\section*{Effective sticking probability of a re-emitting cavity}

\subsection*{Statement}

A cavity in an oxide surface has a plane circular mouth of radius $a$ and area $S_m=\pi a^2$. Its wall is a spherical cap of depth $H$ and area $S_w=\pi(a^2+H^2)$. The wall-to-mouth area ratio is
\begin{equation}
A=\frac{S_w}{S_m}=1+\frac{H^2}{a^2}.
\label{eq:A}
\end{equation}
A hemisphere has $A=2$. For $A>2$ the cavity is wider below the mouth than at the mouth, so it is undercut.

One gas species deposits the film under four premises.
\begin{enumerate}
\item Molecules do not collide with each other inside the cavity, and the fluxes are steady for a fixed cavity shape.
\item The gas outside is isotropic. It sends a flux $\Gamma_0$ (molecules per area and time) through the mouth.
\item A molecule that does not stick leaves the point of impact by the cosine law, whatever its direction of arrival.
\item The sticking probability $s$, with $0<s\le 1$, is the same at each wall point and each impact, and does not depend on the flux.
\end{enumerate}

The fraction of entering molecules that stays in the cavity is then
\begin{equation}
s_{\mathrm{eff}}=\frac{sA}{1+s(A-1)} .
\label{eq:seff}
\end{equation}
The remaining fraction $1-s_{\mathrm{eff}}$ leaves through the mouth with a cosine distribution. Seen from outside, the mouth therefore acts as a flat surface with sticking probability $s_{\mathrm{eff}}$.

The flux $\Gamma_w$ that strikes the wall is uniform. Its ratio to the flux on a flat open surface is
\begin{equation}
c=\frac{\Gamma_w}{\Gamma_0}=\frac{1}{1+s(A-1)} .
\label{eq:c}
\end{equation}
With a growth rate proportional to $s$ times the incident flux, $c$ is also the growth rate on the wall divided by that on a flat surface of equal $s$.

The relative sensitivities of $s_{\mathrm{eff}}$ are
\begin{equation}
\frac{\partial\ln s_{\mathrm{eff}}}{\partial\ln s}=\frac{1}{1+s(A-1)},
\qquad
\frac{\partial\ln s_{\mathrm{eff}}}{\partial\ln A}=\frac{1-s}{1+s(A-1)} .
\label{eq:sens}
\end{equation}

If $s$ varies over the wall, the uptake fraction and the wall flux still follow from \eqref{eq:seff} and \eqref{eq:c}, with $s$ replaced by its area average $\bar s$.

\subsection*{Proof}

\textbf{Exchange between wall points.} Let $R$ be the radius of the sphere to which the wall belongs. The chord between two of its points makes the same angle $\theta$ with both inward normals, and its length is $2R\cos\theta$. Of the molecules emitted by the cosine law at one point, the fraction that arrives per unit area at the other is
\begin{equation}
\frac{\cos\theta\,\cos\theta}{\pi(2R\cos\theta)^2}=\frac{1}{4\pi R^2}.
\label{eq:kernel}
\end{equation}
It is the same for each pair of points. A wall element thus spreads its emission evenly over the full sphere, of which the cavity wall is one part and the cap removed at the mouth is the other.

The geometry of the cap gives $a^2+H^2=2RH$. The wall therefore covers the fraction
\begin{equation}
\frac{S_w}{4\pi R^2}=\frac{H}{2R}=\frac{H^2}{a^2+H^2}=1-\frac1A
\label{eq:fraction}
\end{equation}
of the sphere. A molecule emitted anywhere on the wall returns to the wall with probability $1-1/A$. With probability $1/A$ it heads for the removed cap, and so passes through the mouth.

\textbf{Direct flux.} An isotropic gas of one-sided flux $\Gamma_0$ delivers to a wall element the flux $\Gamma_0\int\cos\theta\,d\Omega/\pi$, where the integral runs over the directions in which the element sees the mouth. This integral, with its factor $1/\pi$, is also the probability that a molecule emitted by the element leaves through the mouth. The direct flux is therefore $\Gamma_0/A$ at each wall point.

\textbf{Balance.} Let $s$ first vary over the wall. By \eqref{eq:kernel} the incident flux is
\begin{equation}
\Gamma_w=\frac{\Gamma_0}{A}+\frac{1}{4\pi R^2}\int_{\mathrm{wall}}(1-s)\,\Gamma_w\,dS .
\label{eq:balance}
\end{equation}
The right-hand side does not depend on the point at which the flux arrives, so $\Gamma_w$ is uniform. Taking it out of the integral and using \eqref{eq:fraction} gives
\begin{equation}
\Gamma_w=\frac{\Gamma_0}{A}+\left(1-\frac1A\right)(1-\bar s)\,\Gamma_w .
\end{equation}
Multiplication by $A$ and collection of terms yield $\Gamma_w[1+\bar s(A-1)]=\Gamma_0$, which is \eqref{eq:c} with $\bar s$. The wall takes up $\bar s\,\Gamma_w S_w$ molecules per time and $\Gamma_0S_m$ enter. The quotient is $\bar s A\,\Gamma_w/\Gamma_0$, which is \eqref{eq:seff} with $\bar s$.

\textbf{Outgoing molecules.} For uniform $s$ each wall point emits the same flux $(1-s)\Gamma_w$ by the cosine law, so the intensity is equal along all rays that reach the mouth from inside. Equal intensity in all outward directions is a cosine distribution, and its flux through the mouth is
\begin{equation}
(1-s)\Gamma_w=\frac{1-s}{1+s(A-1)}\,\Gamma_0=(1-s_{\mathrm{eff}})\,\Gamma_0 .
\end{equation}

\textbf{Sensitivities.} Differentiation of $\ln s_{\mathrm{eff}}=\ln s+\ln A-\ln[1+s(A-1)]$ gives
\begin{equation}
1-\frac{s(A-1)}{1+s(A-1)}=\frac{1}{1+s(A-1)},
\qquad
1-\frac{sA}{1+s(A-1)}=\frac{1-s}{1+s(A-1)}
\end{equation}
for the variables $\ln s$ and $\ln A$, as stated in \eqref{eq:sens}. $\square$

\subsection*{Question of response}

A species derived from TEOS (tetraethoxysilane) deposits oxide in an undercut cavity with $A$ = 5. Its sticking probability is assumed to be $s$ = 0.08, so the numbers below belong to this model. In the base state
\begin{itemize}
\item the effective sticking probability is $s_{\mathrm{eff}}$ = 0.303,
\item the wall-to-flat growth ratio is $c$ = 0.758.
\end{itemize}
How do $s_{\mathrm{eff}}$, the growth rate on the wall and the total uptake $U=\Gamma_0S_m s_{\mathrm{eff}}$ of the cavity respond when one condition is changed? Each answer compares two steady states at the same $\Gamma_0$, unless the change concerns $\Gamma_0$ itself.

\subsubsection*{Change 1: the sticking probability doubles}

\textbf{Reasoning.} Each impact now captures twice as often, so more of the entering molecules stay and $s_{\mathrm{eff}}$ rises. It cannot double, because molecules captured early are missing from later impacts and the wall flux falls. The size follows from the first exponent in \eqref{eq:sens}. It decreases as $s$ grows, from 0.758 before the change to 0.610 after it. The factor of increase thus lies between 2 raised to the final exponent and 2 raised to the initial one, that is, between 1.53 and 1.69.

\textbf{Calculation.} Equation \eqref{eq:seff} gives $s_{\mathrm{eff}}$ = 0.488, an increase by the factor 1.61. The mouth is unchanged, so $U$ rises by the same factor. The growth rate on the wall also does, since the wall area is unchanged. On a flat surface the growth rate doubles. The ratio $c$ therefore drops from 0.758 to 0.610: the film in the cavity grows faster, yet falls further behind the film outside.

\subsubsection*{Change 2: the cavity is deeper behind the same mouth}

The mouth keeps its radius and $A$ rises to 10. By \eqref{eq:A} the depth $H=a\sqrt{A-1}$ goes from 2 to 3 mouth radii.

\textbf{Reasoning.} The chance $1/A$ of escape after a re-emission is halved. Molecules make more impacts before they leave, and $s_{\mathrm{eff}}$ rises. The same number of entering molecules now serves a larger wall, and some of them were captured before the change as well. The uptake therefore grows by less than the wall area, and the growth rate per area falls. The second exponent in \eqref{eq:sens} decreases from 0.697 to 0.535 on the way. With a doubled $A$ the factor of increase lies between 1.45 and 1.62.

\textbf{Calculation.} The result is $s_{\mathrm{eff}}$ = 0.465, an increase by the factor 1.53, which is also the factor for $U$. The growth rate on the wall changes by the factor 0.767. A deeper cavity consumes more precursor and fills more slowly per unit wall area.

\subsubsection*{Change 3: the mouth narrows on the same sphere}

Now $R$ is fixed and the mouth contracts until $A$ is again 10. From $a^2+H^2=2RH$ and \eqref{eq:A},
\begin{equation}
a=\frac{2R\sqrt{A-1}}{A},
\end{equation}
so the mouth radius shrinks to 0.750 of its former value and the mouth area to 0.562.

\textbf{Reasoning.} Since $s_{\mathrm{eff}}$ depends on shape through $A$ alone, it rises exactly as in Change 2. The sign for the total uptake is less obvious, because fewer molecules enter while each is more likely to stay. Two limits frame the answer.
\begin{itemize}
\item For $s\to0$ the wall flux tends to $\Gamma_0$ in both states. The uptake follows the wall area, which grows by the factor 1.12.
\item For $s=1$ each entering molecule sticks. The uptake follows the mouth area and changes by the factor 0.562.
\end{itemize}
The sign must therefore reverse at some intermediate $s$.

\textbf{Calculation.} With $S_w=4\pi R^2(1-1/A)$ and \eqref{eq:c}, the uptake $U=s\Gamma_wS_w$ becomes
\begin{equation}
U=4\pi R^2\Gamma_0\,\frac{s(1-1/A)}{1+s(A-1)}
=\frac{4\pi R^2\Gamma_0\,s}{1+s+\dfrac{1}{A-1}+s(A-1)} .
\label{eq:U}
\end{equation}
Two cavities on equal spheres, with ratios $A_0$ and $A_1$, have equal uptake when the last denominators agree:
\begin{equation}
\frac{1}{A_0-1}-\frac{1}{A_1-1}=s(A_1-A_0)
\quad\Longrightarrow\quad
s^{*}=\frac{1}{(A_0-1)(A_1-1)} .
\end{equation}
Here $s^{*}$ = 0.0278. The assumed $s$ lies above it, and the uptake falls: $U$ changes by the factor 0.863. If the sticking probability is instead assumed to be 0.01, which lies below $s^{*}$, the same contraction raises $U$ by the factor 1.07.

The denominator in \eqref{eq:U} is smallest at $A=1+1/\sqrt{s}$, where the uptake at fixed $R$ is largest. For the base value of $s$ this is $A$ = 4.54. The base cavity is already past the maximum, so further narrowing lowers its uptake from the start.

The uptake for $s$ = 0.08 is compared with that for $s$ = 0.01 as the mouth narrows at fixed $R$ and $\Gamma_0$, each relative to its own value at $A$ = 5. Between the base cavity and $A$ = 10, the curve for the larger $s$ falls, while the curve for the smaller $s$ rises and reaches its maximum only at $A$ = 11.

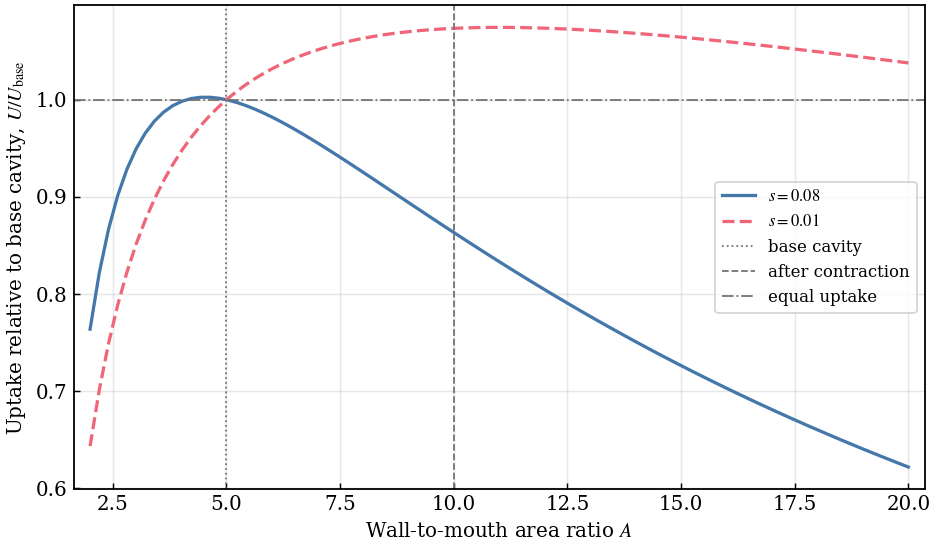

\subsubsection*{Change 4: half of the wall area becomes inert}

On half of the wall area $s$ drops to zero, while the other half keeps its value.

\textbf{Reasoning.} The uptake falls, but by less than half. Molecules that strike the inert part are re-emitted and get further chances on the active part. The wall flux rises, so the active half grows faster than before. The position of the inert half does not matter, because \eqref{eq:kernel} connects all pairs of wall points equally.

\textbf{Calculation.} The area average is $\bar s=s/2$, which gives an uptake fraction of 0.172. This is 0.569 of the base value. The growth rate on the active half rises by the factor 1.14. Half of the area times this factor reproduces the ratio of uptakes.

\subsubsection*{Change 5: all lengths double, or the incident flux doubles}

\textbf{Reasoning.} The ratio $A$ contains no absolute length, and the balance \eqref{eq:balance} is linear in the fluxes. Neither change can alter $s_{\mathrm{eff}}$ or $c$ while the four premises hold.

\textbf{Calculation.} Doubling $a$ and $H$ leaves $H/a$ and hence $A$ unchanged. The uptake grows with the mouth area, by a factor of 4, and the growth rate on the wall stays the same. Doubling $\Gamma_0$ doubles both the uptake and the growth rate.

\subsection*{Summary of responses}

The last two columns are relative to the base state. For Change 4, the second column is the uptake fraction, and the last refers to the active half of the wall.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $s_{\mathrm{eff}}$ & $\Gamma_w/\Gamma_0$ & Uptake & Wall growth rate\\
\hline
Base & 0.303 & 0.758 & 1 & 1\\
1: $s$ doubled & 0.488 & 0.610 & 1.61 & 1.61\\
2: deeper, same mouth & 0.465 & 0.581 & 1.53 & 0.767\\
3: narrower mouth, same $R$ & 0.465 & 0.581 & 0.863 & 0.767\\
4: half of wall inert & 0.172 & 0.862 & 0.569 & 1.14\\
5a: lengths doubled & 0.303 & 0.758 & 4 & 1\\
5b: $\Gamma_0$ doubled & 0.303 & 0.758 & 2 & 2\\
\hline
\end{tabular}
\end{center}

Changes 2 and 3 end at the same $A$ and share $s_{\mathrm{eff}}$, but their uptakes move in opposite directions. At given $\Gamma_0$, the effective sticking probability fixes the uptake per mouth area; the uptake of the whole cavity also requires the mouth area.